\section*{Active arsenic in a graded vacancy-rich layer}

Take a silicon layer $0\le x\le\ell$ in which $C(x,t)$ is the concentration of active arsenic. Vacancies deactivate the arsenic at a first-order rate $k(x)$, which is large where the vacancies are dense. The model equation is
\begin{equation}
C_t = D\,C_{xx}-k(x)\,C .
\label{eq:model}
\end{equation}
A split solver treats the two terms one after the other. The aim is the leading error that this separation makes in one time step $\Delta t$.

The premises are these.
\begin{enumerate}
\item $D>0$ is constant, and $k(x)\ge 0$ does not depend on time or on $C$. Deactivated arsenic does not return to $C$.
\item No arsenic crosses the walls: $C_x=0$ at $x=0$ and $x=\ell$.
\item The starting profile $C_0(x)$ and the rate $k(x)$, reflected evenly about both walls, are infinitely differentiable functions of period $2\ell$.
\item Each substep is solved without discretisation error, so that splitting is the sole source of error.
\end{enumerate}
A prime denotes $d/dx$. The error is defined as the split result minus the solution of \eqref{eq:model}, both started from $C_0$.

Premise 3 gives $k'=C_0'=0$ at the walls. It also makes the product $kC_0$ even and smooth under the same reflection, so $kC_0$ satisfies the no-flux condition as well. The problem is therefore equivalent to a periodic one with smooth coefficients and smooth data. By the regularity theorem for linear parabolic equations, its solution is smooth in $x$ and $t$ up to and including $t=0$, which permits Taylor expansion in time.

\section*{Step 1: expand the unsplit solution}

\textbf{Pause and predict.} The second time derivative applies the right-hand side of \eqref{eq:model} twice. Which terms will contain both $D$ and $k$?

At $t=0$ the first derivative is
\begin{equation}
C_t = D C_0''-kC_0 .
\end{equation}
Since $D$ and $k$ are independent of time, differentiating \eqref{eq:model} gives $C_{tt}=D(C_t)''-kC_t$. Inserting the first derivative yields
\begin{equation}
C_{tt}=D^2C_0''''-D(kC_0)''-DkC_0''+k^2C_0 .
\label{eq:second}
\end{equation}
There are two mixed terms. In $(kC_0)''$ the loss acts first and diffusion second; in $kC_0''$ the order is reversed. The unsplit solution contains each with the same weight:
\begin{equation}
\begin{aligned}
C(\Delta t)={}&C_0+\Delta t\,(DC_0''-kC_0)\\
&+\frac{\Delta t^2}{2}\left[D^2C_0''''-D(kC_0)''-DkC_0''+k^2C_0\right]+O(\Delta t^3).
\end{aligned}
\label{eq:unsplit}
\end{equation}

\section*{Step 2: expand loss followed by diffusion}

The loss substep solves $C_t=-kC$ separately at each $x$:
\begin{equation}
C_*=e^{-k\Delta t}C_0
=C_0-\Delta t\,kC_0+\frac{\Delta t^2}{2}k^2C_0+O(\Delta t^3).
\label{eq:loss}
\end{equation}
The diffusion substep solves $C_t=DC_{xx}$ from $C_*$. Each time derivative equals $D$ times two space derivatives, so
\begin{equation}
C_{LD}=C_*+D\Delta t\,C_*''+\frac{D^2\Delta t^2}{2}C_*''''+O(\Delta t^3).
\label{eq:diff}
\end{equation}
The remainder is uniform in $x$. The third time derivative during this substep is $D^3$ times the sixth space derivative, which itself obeys the diffusion equation. By the maximum principle its magnitude stays below the maximum of $|C_*^{(6)}|$, and this maximum is bounded for bounded $\Delta t$ because $k$ and $C_0$ are smooth.

\textbf{Pause and predict.} Before substituting, decide which of the two mixed terms can appear here, and with what weight.

Loss has acted before diffusion starts, so the mixed term must be $(kC_0)''$. It comes from the first-order part of $C_*$ inside $D\Delta t\,C_*''$. Substituting \eqref{eq:loss} into \eqref{eq:diff} gives
\begin{equation}
\begin{aligned}
C_{LD}={}&C_0+\Delta t\,(DC_0''-kC_0)\\
&+\frac{\Delta t^2}{2}\left[D^2C_0''''-2D(kC_0)''+k^2C_0\right]+O(\Delta t^3).
\end{aligned}
\label{eq:split}
\end{equation}

\section*{Step 3: subtract}

The terms of order zero and one in \eqref{eq:split} and \eqref{eq:unsplit} agree, and so do the terms in $D^2$ and $k^2$. The mixed terms leave
\begin{equation}
C_{LD}-C(\Delta t)
=-\frac{D\Delta t^2}{2}\left[(kC_0)''-kC_0''\right]+O(\Delta t^3).
\end{equation}
The product rule $(kC_0)''=k''C_0+2k'C_0'+kC_0''$ removes the term without a derivative of $k$:
\begin{equation}
\boxed{\;C_{LD}-C(\Delta t)
=-\frac{D\Delta t^2}{2}\left(k''C_0+2k'C_0'\right)+O(\Delta t^3)\;}
\label{eq:main}
\end{equation}

In operator form, let $A=D\,\partial_x^2$ and let $B$ be multiplication by $-k$. Then $[A,B]=AB-BA$ acts as
\begin{equation}
[A,B]\,C_0=-D\left(k''C_0+2k'C_0'\right),
\end{equation}
and the leading error is $\tfrac12\Delta t^2[A,B]C_0$. This is the commutator error.

\textbf{Pause and predict.} What changes if diffusion is taken first and loss second?

The mixed part of the bracket in \eqref{eq:split} becomes $-2DkC_0''$. Subtracting the mixed part of \eqref{eq:unsplit} then leaves $+D[(kC_0)''-kC_0'']$, so the leading error has the same magnitude and the opposite sign.

\section*{Step 4: when does the error vanish?}

If $k$ is uniform, the factor $e^{-k\Delta t}$ passes through the diffusion substep unchanged. The function $e^{-kt}$ times the pure-diffusion solution also satisfies \eqref{eq:model}. The two results are then identical, and the splitting error vanishes to every order.

\textbf{Pause and predict.} Could a graded $k$ and a suitable profile make the leading term vanish at every $x$?

Multiply the bracket in \eqref{eq:main} by $C_0$:
\begin{equation}
C_0\left(k''C_0+2k'C_0'\right)=\left(C_0^2k'\right)' .
\label{eq:divergence}
\end{equation}
If the leading term vanishes throughout the layer, $C_0^2k'$ is constant. It is zero at the walls, where $k'=0$, so it is zero everywhere. For a profile with $C_0>0$ in $0<x<\ell$ this forces $k'=0$, so $k$ is uniform. A graded rate therefore leaves a nonzero leading error for every such profile.

Equation \eqref{eq:divergence} also shows that the integral of $C_0$ times the leading error over the layer is zero. When $k$ is graded and $C_0>0$ inside the layer, the leading error must take both signs. For sufficiently small $\Delta t$ it outweighs the $O(\Delta t^3)$ remainder at a point of each sign, so the loss-first solver then overestimates the active arsenic in some places and underestimates it in others.

\section*{Step 5: the error in the active dose}

\textbf{Pause and predict.} Suppose that $k$ and $C_0$ both fall with depth. Does the loss-first solver keep too much active arsenic in total, or too little?

Integrate the leading term of \eqref{eq:main} over the layer. Because $k'=0$ at the walls, integration by parts gives $\int_0^\ell k''C_0\,dx=-\int_0^\ell k'C_0'\,dx$, and therefore
\begin{equation}
\int_0^\ell\left[C_{LD}-C(\Delta t)\right]dx
=-\frac{D\Delta t^2}{2}\int_0^\ell k'C_0'\,dx+O(\Delta t^3).
\label{eq:dose}
\end{equation}
When both functions fall with depth, $k'C_0'\ge0$ and the leading dose error cannot be positive. The mechanism follows from the order of the substeps. In the unsplit equation, arsenic diffuses down its gradient towards smaller $k$ while the loss is running. In the loss-first scheme, the whole loss is taken before that movement.

\section*{Step 6: symmetric splitting}

\textbf{Pause and predict.} The unsplit solution weights the two mixed terms equally. How can the substeps be arranged to do the same?

Place half of the loss before diffusion and half after it. The first half-step gives
\begin{equation}
C_1=C_0-\frac{\Delta t}{2}kC_0+\frac{\Delta t^2}{8}k^2C_0+O(\Delta t^3).
\end{equation}
Diffusion over the full $\Delta t$ gives
\begin{equation}
\begin{aligned}
C_2={}&C_0+\Delta t\left(DC_0''-\frac12kC_0\right)\\
&+\Delta t^2\left[\frac{D^2}{2}C_0''''-\frac D2(kC_0)''+\frac18k^2C_0\right]+O(\Delta t^3).
\end{aligned}
\end{equation}
The last half-step multiplies $C_2$ by $1-\tfrac12k\Delta t+\tfrac18k^2\Delta t^2+O(\Delta t^3)$. At second order it adds
\begin{equation}
-\frac k2\left(DC_0''-\frac12kC_0\right)+\frac18k^2C_0 .
\end{equation}
The coefficients of $k^2C_0$ sum to $\tfrac18+\tfrac14+\tfrac18=\tfrac12$. The mixed terms are $-\tfrac D2(kC_0)''-\tfrac D2kC_0''$. The full second-order coefficient is thus half of \eqref{eq:second}, as in the unsplit solution, and
\begin{equation}
C_{\mathrm{sym}}-C(\Delta t)=O(\Delta t^3).
\label{eq:sym}
\end{equation}

\section*{Step 7: from one step to many}

Consider $n=T/\Delta t$ steps up to a fixed time $T$. Let $S$ denote one split step and $E$ one unsplit step. Adding and subtracting intermediate products gives
\begin{equation}
S^nC_0-E^nC_0=\sum_{j=0}^{n-1}S^{\,n-1-j}(S-E)E^jC_0 .
\end{equation}
Loss with $k\ge0$ does not increase the maximum magnitude of a profile, and neither does no-flux diffusion. Hence $S$ does not amplify the individual errors. The unsplit solution has bounded space derivatives on $0\le t\le T$, so one constant $M$ bounds every one-step error by $M\Delta t^2$. The sum is then at most $nM\Delta t^2=TM\Delta t$.

\textbf{Pause and predict.} What does the same argument give for symmetric splitting?

Each one-step error is bounded by a constant times $\Delta t^3$, so the error at time $T$ is bounded by a constant times $\Delta t^2$.

\section*{Numerical illustration: one deactivation step}

Use a model layer whose deactivation rate and active arsenic both fall from the surface $x=0$ to zero at $x=\ell$:
\begin{equation}
k=\frac{k_0}{2}(1+\cos u),\qquad
C_0=\frac{C_s}{2}(1+\cos u),\qquad u=\frac{\pi x}{\ell}.
\end{equation}
Both functions satisfy premise 3. All parameters are assumed: $\ell=$ 50 nm, $D=$ 1 nm$^2$/s, $k_0=$ 0.01 s$^{-1}$, $C_s=$ 10²⁰ cm$^{-3}$ and $\Delta t=$ 10 s. The results belong to this model layer.

\textbf{Pause and predict.} Will the loss-first result at the surface be too high or too low?

Differentiation gives
\begin{equation}
k''C_0+2k'C_0'=\frac{\pi^2k_0C_s}{4\ell^2}(1+\cos u)(2-3\cos u),
\end{equation}
so the leading error is
\begin{equation}
-\frac{\pi^2Dk_0C_s\Delta t^2}{8\ell^2}(1+\cos u)(2-3\cos u).
\end{equation}
At the surface $\cos u=1$, and the error is $+\pi^2Dk_0C_s\Delta t^2/(4\ell^2)$, which equals 9.87 × 10¹⁶ cm$^{-3}$. The surface concentration is too high. The leading error changes sign where $\cos u=2/3$, at a depth of 13.4 nm. Equation \eqref{eq:dose} gives the leading dose error $-\pi^2Dk_0C_s\Delta t^2/(16\ell)$, or −1.23 × 10¹¹ cm$^{-2}$.

To compare this with the full one-step difference, write $C=C_s\sum_n a_n\cos(nu)$ and set $\tau=t/\Delta t$, $\alpha=\pi^2D\Delta t/\ell^2$ and $\kappa=k_0\Delta t$. The product formula for cosines turns \eqref{eq:model} into
\begin{equation}
\frac{da_n}{d\tau}=-\alpha n^2a_n-\frac{\kappa}{2}(a_n+b_n),
\end{equation}
where $b_0=\tfrac12a_1$, $b_1=a_0+\tfrac12a_2$, and $b_n=\tfrac12(a_{n-1}+a_{n+1})$ for $n\ge2$. The start is $a_0=a_1=\tfrac12$, with all other amplitudes zero. Keep $n=0,\dots,15$ and solve the unsplit system and each substep with matrix exponentials.

The depth $x/\ell$ is varied across the layer in the plot of the one-step error divided by $C_s$, with $\ell=$ 50 nm, $D=$ 1 nm$^2$/s, $k_0=$ 0.01 s$^{-1}$ and $\Delta t=$ 10 s held fixed. The full loss-first error follows the shape of its leading term, positive at the surface and negative in the middle of the layer, while the symmetric error stays close to zero on this scale.

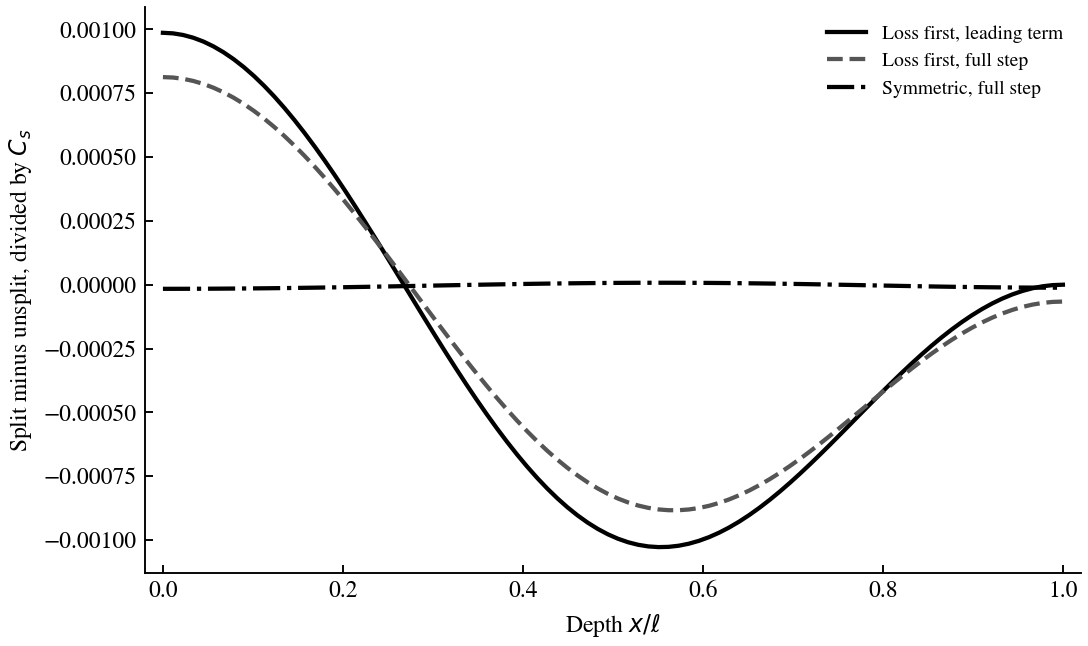

\begin{center}
\begin{tabular}{lll}
Split minus unsplit & Surface (cm$^{-3}$) & Dose (cm$^{-2}$)\\
\hline
Loss first, leading term & 9.87 × 10¹⁶ & −1.23 × 10¹¹\\
Loss first, full step & 8.13 × 10¹⁶ & −1.14 × 10¹¹\\
Symmetric, full step & −1.61 × 10¹⁵ & −1.69 × 10⁹
\end{tabular}
\end{center}

With the step shortened to 0.0100 s, the ratio of the computed loss-first surface error to its leading term is 0.99980, which confirms the factor and sign in \eqref{eq:main}. For symmetric splitting, halving the step from 0.100 s to 0.0500 s divides the surface error by 7.99, in agreement with the factor $2^3$ for a third-order one-step error.